# The gate–drain field needed to erase a vertical string by band-to-band current

## The model

A vertical NAND string is modelled as $N$ memory cells in series along a polysilicon channel, called the body, which has no contact of its own. To erase the cells, the body is raised to a positive potential relative to the word lines. The charge for this is supplied by gate-induced drain leakage at an end of the string. Five premises define the model.

1. **Capacitance.** The word lines are held at zero potential. The body of each cell has a constant capacitance $C$ to its word line, and no other capacitance is counted. Charge that enters the body stays there during the ramp.
2. **Drive.** The terminal at a driven end, called the drain, follows the ramp $V_E=St$ with $S>0$. The select gate at that end is ramped with it and stays a constant voltage $U>0$ below it. We call $U$ the gate–drain bias.
3. **Current.** Band-to-band tunnelling at the junction under the select gate creates electron–hole pairs. The electrons leave through the drain and the holes enter the body. The current into the body is $I(F)=AF^2e^{-B/F}$, where $F>0$ is the magnitude of one effective junction field. The constants $A$ and $B$ are positive, and $A$ refers to one whole junction.
4. **Field.** The lag $D$ is the drain potential minus the body potential next to the junction. For $D\ge 0$ the field is $F=(U+\kappa D)/\ell$, with a constant length $\ell>0$ and a constant coupling factor $\kappa>0$.
5. **Body.** The body has a single potential $V$, with $V=0$ at $t=0$. One end is driven and the other passes no current. Problem 8 adds resistance to the body, and Problem 9 drives the second end.

The numerical work uses the following conditions and assumed parameters, so its results belong to this model string.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Number of cells | $N$ | 128 | given |
| Ramp rate | $S$ | 0.1 V/µs | given |
| Final drain voltage | $V_{\max}$ | 20 V | given |
| Gate–drain bias | $U$ | 5 V | given |
| Capacitance per cell | $C$ | 2 × 10⁻¹⁷ F | assumed |
| Current prefactor | $A$ | 10⁻¹⁸ A cm²/V² | assumed |
| Tunnelling field constant | $B$ | 20 MV/cm | assumed |
| Effective length | $\ell$ | 30 nm | assumed |
| Coupling factor | $\kappa$ | 0.5 | assumed |

At each **Predict** prompt, write down an answer before reading on.

## Problem 1. The current that the ramp demands

Call a state *quasi-steady* if the junction field is constant in time while the potentials rise. Find the junction current in such a state.

**Solution.** The body holds the charge $NCV$, and by premise 1 this charge grows at the rate at which the junction supplies it:

$$NC\,\frac{dV}{dt}=I(F). \tag{1}$$

> **Predict.** If the field stays constant while the drain rises, how fast must the body rise?

Since $U$ is constant and $\kappa>0$, a constant field means a constant lag $D=V_E-V$. The body therefore rises at the same rate as the drain, $dV/dt=S$, and equation (1) becomes

$$AF^2e^{-B/F}=NCS. \tag{2}$$

We call the product $NCS$ the *load*. The number of cells, their capacitance and the ramp rate enter the field through this one product. In the model string each cell takes $CS=$ 2 pA, and the load is 0.256 nA. The ramp lasts $V_{\max}/S=$ 200 µs.

## Problem 2. Existence and uniqueness of the field

Show that equation (2) has a single positive solution for each positive load. Find the curvature and the logarithmic slope of $I(F)$.

**Solution.** Differentiating the current law twice gives

$$I'(F)=A\,(2F+B)\,e^{-B/F},\qquad I''(F)=A\left(2+\frac{2B}{F}+\frac{B^2}{F^2}\right)e^{-B/F}.$$

> **Predict.** The factor $e^{-B/F}$ never exceeds one. Does this put a ceiling on the load that the current law can carry?

It does not, because the factor $F^2$ is unbounded. The current tends to zero as $F\to0^+$ and to infinity as $F\to\infty$. It is continuous, and $I'>0$ makes it strictly increasing, so it takes each positive value once. We write $F_1$ for the solution of equation (2), with the subscript counting the driven ends.

Because $I''>0$, the current is a convex function of the field. Dividing $I'$ by $I/F$ gives the logarithmic slope

$$\frac{d\ln I}{d\ln F}=2+\frac{B}{F}. \tag{3}$$

## Problem 3. The field in closed form

The Lambert function inverts $w\mapsto we^w$. For $z>0$ its principal branch $W(z)$ is the positive number that satisfies $We^W=z$. Use it to solve equation (2).

**Solution.** The unknown stands both in a power and in an exponent.

> **Predict.** In $we^w$ the unknown stands to the first power in front of the exponential, whereas equation (2) contains $F^2$. Which operation removes the mismatch, and what does it do to the exponent?

Take the positive square root of both sides, which also halves the exponent:

$$F\,e^{-B/(2F)}=\sqrt{\frac{NCS}{A}}.$$

Introduce the pure number $w=B/(2F)$, so that $F=B/(2w)$. Then

$$\frac{B}{2w}\,e^{-w}=\sqrt{\frac{NCS}{A}},\qquad\text{or}\qquad we^w=\frac{B}{2}\sqrt{\frac{A}{NCS}}.$$

The right side is positive. A number $w\le0$ gives $we^w\le0$ and cannot solve this equation, so the solution lies on the principal branch:

$$\boxed{F_1=\frac{B}{2W(z)},\qquad z=\frac{B}{2}\sqrt{\frac{A}{NCS}}.} \tag{4}$$

The constant $A$ is a current divided by a field squared, so $\sqrt{A/(NCS)}$ is an inverse field and $z$ is a pure number. We abbreviate $w_1=W(z)$. A larger load lowers $z$, lowers $w_1$ and raises $F_1$, in agreement with Problem 2.

## Problem 4. Evaluating and bracketing the field

Evaluate $F_1$ for the model string. For $z>e$, bound it from both sides using logarithms.

**Solution.** The parameters give $z=$ 625 and $w_1=$ 4.857, so that $F_1=$ 2.059 MV/cm.

For the bounds put $L=\ln z$ and take the logarithm of $w_1e^{w_1}=z$:

$$w_1=L-\ln w_1.$$

> **Predict.** Suppose the term $\ln w_1$ is dropped. Is the resulting field too high or too low, and by what factor does its current miss the load?

The function $we^w$ increases for positive $w$ and equals $e$ at $w=1$, so $z>e$ implies $w_1>1$. Then $\ln w_1>0$, which gives $w_1<L$. This in turn gives $\ln w_1<\ln L$, and hence $w_1>L-\ln L$. Both bounds on $w_1$ are positive, so

$$\frac{B}{2L}<F_1<\frac{B}{2(L-\ln L)}. \tag{5}$$

For the model string the bounds are 1.55 and 2.19 MV/cm. Dropping the logarithm gives the lower one. Its current follows from $e^{-2L}=1/z^2$ and $z^2=AB^2/(4NCS)$:

$$I\!\left(\frac{B}{2L}\right)=\frac{AB^2}{4L^2z^2}=\frac{NCS}{L^2}.$$

A field that is 24.6 % too low thus supplies a current that is too small by the factor $L^2=$ 41.4.

## Problem 5. A longer string or a faster ramp

Find how $F_1$ responds to a change of load, and apply the result to a string with twice as many cells.

**Solution.** Along the quasi-steady solutions the current equals the load, so the required slope is the reciprocal of equation (3). With $B/F_1=2w_1$,

$$\frac{d\ln F_1}{d\ln(NCS)}=\frac{1}{2(1+w_1)}. \tag{6}$$

For the model string this slope is 0.0854.

> **Predict.** Without the exponential factor, doubling the load would multiply the field by $\sqrt2$. With that factor present, is the multiplier larger or smaller?

It is smaller, since $w_1>0$ keeps the slope (6) below $1/2$. Doubling the load replaces $z$ by $z/\sqrt2$. Write $w_d=W(z/\sqrt2)$ and $F_d=B/(2w_d)$ for the new values. As the load grows, $w$ falls from $w_1$ to $w_d$, so the slope stays between its values at the two ends of the interval. Integrating over an interval of length $\ln2$ in $\ln(NCS)$ gives

$$\frac{\ln2}{2(1+w_1)}<\ln\frac{F_d}{F_1}<\frac{\ln2}{2(1+w_d)}.$$

For the model string $F_d=$ 2.188 MV/cm, an increase of 6.25 %. Doubling $S$ or $C$ in place of $N$ gives the same field, because it gives the same load.

## Problem 6. From field to gate–drain bias

Find the relation between the bias $U$ and the quasi-steady lag $D_1$.

**Solution.** Equation (4) contains none of $U$, $\ell$ and $\kappa$.

> **Predict.** The bias is raised a little while the ramp rate is kept. Which changes in the quasi-steady state, the field or the lag?

The load fixes the field, so the lag changes. Setting $F=F_1$ in premise 4 gives

$$U=\ell F_1-\kappa D_1,\qquad D_1=\frac{\ell F_1-U}{\kappa}. \tag{7}$$

The first form is the bias needed for a prescribed lag, and the second is the lag that results from a prescribed bias. Raising the bias by $\Delta U$ reduces the lag by $\Delta U/\kappa$. The condition $D\ge0$ of premise 4 restricts these relations to $U\le\ell F_1$. At $U=\ell F_1$ the lag is zero, and the initial state is already quasi-steady.

For the model string $\ell F_1=$ 6.18 V. The given bias of 5 V is below this value and leaves a lag of $D_1=$ 2.35 V.

## Problem 7. Reaching the quasi-steady state

For $U<\ell F_1$, show that the field approaches $F_1$, and bound the time that this takes.

**Solution.** At $t=0$ the lag is zero, so the field starts at $F_0=U/\ell<F_1$. Differentiate premise 4, use $dD/dt=S-dV/dt$, and insert equation (1):

$$\frac{dF}{dt}=\frac{\kappa S}{\ell}\left[1-\frac{I(F)}{NCS}\right]. \tag{8}$$

> **Predict.** At first the current is too small and the body falls behind the drain. Does the field then overshoot $F_1$?

While $F<F_1$ the bracket is positive and the field rises. The constant $F=F_1$ is itself a solution of equation (8). The right side is smooth, so the uniqueness theorem for differential equations forbids two solutions to meet. The field therefore stays between $F_0$ and $F_1$, without overshoot, and the lag stays non-negative.

Let $g=F_1-F$ be the remaining gap. Since $NCS=I(F_1)$, equation (8) can be written as

$$\frac{dg}{dt}=-\frac{\kappa S}{\ell\,I(F_1)}\;\frac{I(F_1)-I(F)}{F_1-F}\;g.$$

The second fraction is the slope of a chord of $I(F)$. By the convexity found in Problem 2, it lies between its starting value at $F=F_0$ and the tangent slope $I'(F_1)$. Integrating these two limits on the decay rate gives

$$e^{-t/\tau_{\rm fast}}\le\frac{g(t)}{g(0)}\le e^{-t/\tau_{\rm slow}}.$$

The tangent slope, taken from equation (3), gives the first time constant. The starting chord, with $\ell\,g(0)=\kappa D_1$, gives the second:

$$\tau_{\rm fast}=\frac{\ell F_1}{2\kappa S(1+w_1)},\qquad \tau_{\rm slow}=\frac{D_1}{S\,[1-I(F_0)/(NCS)]}. \tag{9}$$

For the model string these are 10.5 µs and 25.2 µs. Separating variables in equation (8) gives the time at which the gap has shrunk to a fraction $\eta$ of its starting value:

$$t_\eta=\frac{\ell}{\kappa S}\int_{F_0}^{F_1-\eta g(0)}\frac{dF}{1-I(F)/(NCS)}.$$

For $\eta=$ 0.01 the integral gives 60.7 µs. This lies between the bounds $\tau_{\rm fast}\ln(1/\eta)=$ 48.6 µs and $\tau_{\rm slow}\ln(1/\eta)=$ 116 µs, and it is shorter than the ramp of 200 µs.

## Problem 8. A body with resistance

Give each cell its own body potential $V_k$, with $k=1,\dots,N$ and cell 1 next to the driven junction. Join neighbouring cells by a constant resistance $r$, with the assumed value 10⁷ Ω. A quasi-steady state now means that every $V_k$ rises at the rate $S$. Find the junction field and the potential drop along the body.

**Solution.** Let $J_k=(V_k-V_{k+1})/r$ be the current from cell $k$ to cell $k+1$. Write $J_0$ for the current that the junction feeds into cell 1, and set $J_N=0$ at the undriven end. Charge conservation at cell $k$ reads

$$CS=J_{k-1}-J_k,\qquad\text{so that}\qquad J_k=J_0-kCS. \tag{10}$$

> **Predict.** Does the resistance raise the field needed at the junction?

It does not. The condition $J_N=0$ gives $J_0=NCS$ for any $r$, which is equation (2) again. The field is still $F_1$, and the lag of cell 1 is still $D_1$.

The link after cell $k$ carries $J_k=(N-k)CS$, the current for the cells beyond it. Adding the drops across the $N-1$ links gives

$$\Delta_1=V_1-V_N=rCS\sum_{k=1}^{N-1}(N-k)=\frac{rCS\,N(N-1)}{2}. \tag{11}$$

The far cell lags the drain by $D_1+\Delta_1$. For the model string $\Delta_1=$ 0.163 V.

## Problem 9. The string charged equally from both ends

Drive the top and bottom terminals with the same ramp and the same bias $U$. Let the two junctions have the same $A$, $B$, $\ell$ and $\kappa$, with cell 1 at the top. Find how they share the load, the field that each needs, and, for even $N$, the largest drop along the body.

**Solution.** Equation (10) holds with $J_0=I_{\rm top}$ and $J_N=-I_{\rm bot}$, where both junction currents are counted positive into the body. Setting $k=N$ gives

$$I_{\rm top}+I_{\rm bot}=NCS.$$

Adding the drops across all links, and using this sum to eliminate $NCS$, gives

$$V_1-V_N=r\sum_{k=1}^{N-1}(I_{\rm top}-kCS)=\frac{r(N-1)}{2}\,(I_{\rm top}-I_{\rm bot}).$$

> **Predict.** Can one of two identical junctions carry more than half of the load in a quasi-steady state?

Suppose $I_{\rm top}>I_{\rm bot}$. The last equation then gives $V_1\ge V_N$, so the lag at the top is no larger than the lag at the bottom. By premise 4 the same order holds for the fields, and by Problem 2 it holds for the currents, which contradicts the supposition. Exchanging the ends rules out $I_{\rm bot}>I_{\rm top}$. Each junction therefore carries $NCS/2$.

> **Predict.** Each junction now has half of the load. What replaces $z$ in equation (4), and is the field halved?

The derivation of Problem 3 applies with $N/2$ in place of $N$, which multiplies $z$ by $\sqrt2$:

$$\boxed{F_2=\frac{B}{2W(\sqrt2\,z)},\qquad \sqrt2\,z=\frac{B}{2}\sqrt{\frac{2A}{NCS}}.} \tag{12}$$

Write $w_2=W(\sqrt2\,z)$, which exceeds $w_1$. Dividing $w_2e^{w_2}=\sqrt2\,z$ by $w_1e^{w_1}=z$ and rearranging gives

$$\frac{F_2}{F_1}=\frac{w_1}{w_2}=\frac{e^{\,w_2-w_1}}{\sqrt2},\qquad\text{so}\qquad \frac{1}{\sqrt2}<\frac{F_2}{F_1}<1.$$

The second junction lowers the field, but by less than a factor $\sqrt2$. Each end cell lags its drain by $D_2=(\ell F_2-U)/\kappa$, provided that $U\le\ell F_2$.

The link currents are now $J_k=(N/2-k)CS$. For even $N$ the central link carries no current, and each half behaves as a string of $N/2$ cells driven from one end. The two central cells have the lowest potential. Equation (11) with $N/2$ in place of $N$ gives their drop below the end cells:

$$\Delta_2=\frac{rCS\,N(N-2)}{8}. \tag{13}$$

## Problem 10. Operating the string from both ends

Compare the two ways of driving the model string. Then impose an assumed limit of $F_{\max}=$ 2 MV/cm on the quasi-steady field, and find the longest string and the fastest ramp that it permits.

**Solution.** Equations (4), (7) and (11) give the fields, lags and drops for one driven end, and Problem 9 gives those for two. For the settling times take $r=0$. With two junctions equation (1) becomes $NC\,dV/dt=2I(F)$, so Problem 7 applies with $N/2$, $F_2$, $w_2$ and $D_2$ in place of $N$, $F_1$, $w_1$ and $D_1$.

| Quantity | One end | Both ends |
|---|---|---|
| Current per junction (nA) | 0.256 | 0.128 |
| Argument of $W$ | 625 | 884 |
| Value of $W$ | 4.857 | 5.146 |
| Junction field (MV/cm) | 2.059 | 1.943 |
| Bias for zero lag (V) | 6.18 | 5.83 |
| Lag next to a junction at the given bias (V) | 2.35 | 1.66 |
| Largest drop along the body (V) | 0.163 | 0.0403 |
| Largest lag of any cell (V) | 2.52 | 1.70 |
| $\tau_{\rm fast}$ for $r=0$ (µs) | 10.5 | 9.49 |
| $\tau_{\rm slow}$ for $r=0$ (µs) | 25.2 | 19.1 |

The given bias is below $\ell F_2$, so both columns satisfy premise 4. The second junction lowers the field by 5.61 %. At equal lag next to the junction, this lowers the required bias by $\ell(F_1-F_2)=$ 0.347 V. The drop along the body falls by the factor $4(N-1)/(N-2)=$ 4.03.

> **Predict.** At a fixed load the second junction lowers the field by less than a tenth. At a fixed field, by how much does it raise the load that can be carried?

It doubles that load. With $m=1$ or $2$ driven ends, each junction carries $NCS/m$. Since $I(F)$ is increasing, the field stays within the limit when

$$NCS\le mAF_{\max}^2\,e^{-B/F_{\max}}. \tag{14}$$

One junction supplies 0.182 nA at the limit. At the given ramp rate, equation (14) permits up to 90 cells with one driven end and up to 181 cells with two. For the given string of 128 cells it permits ramp rates up to 0.0709 V/µs and 0.142 V/µs, respectively.

At 0.1 V/µs the model string therefore exceeds the field limit when it is driven from one end. Charged equally from both ends, it needs $F_2=$ 1.943 MV/cm at each junction and stays within the limit.

The load limit (14) can be read from a plot of the fields (4) and (12) against $N$, at $S=$ 0.1 V/µs and with the assumed $A$, $B$ and $C$. On the logarithmic axis the curve for both ends is the curve for one end moved to the right by a factor of two in $N$, and because the field rises slowly it lies only a little lower. The curves stay below $F_{\max}$ up to 90 and 181 cells, respectively, and the given string of 128 cells falls between these two lengths.

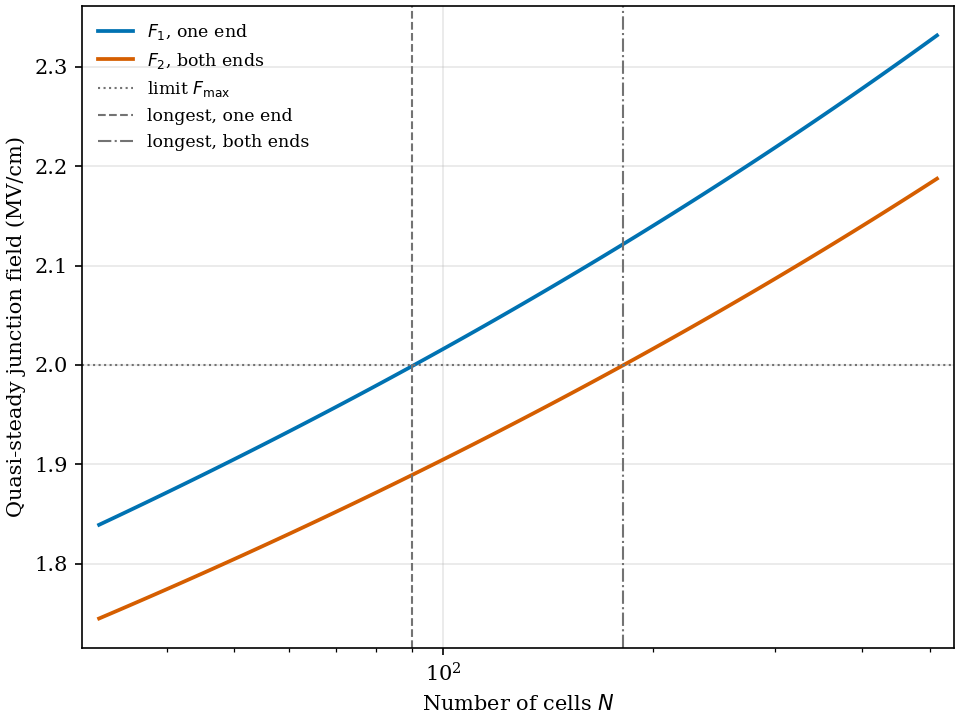

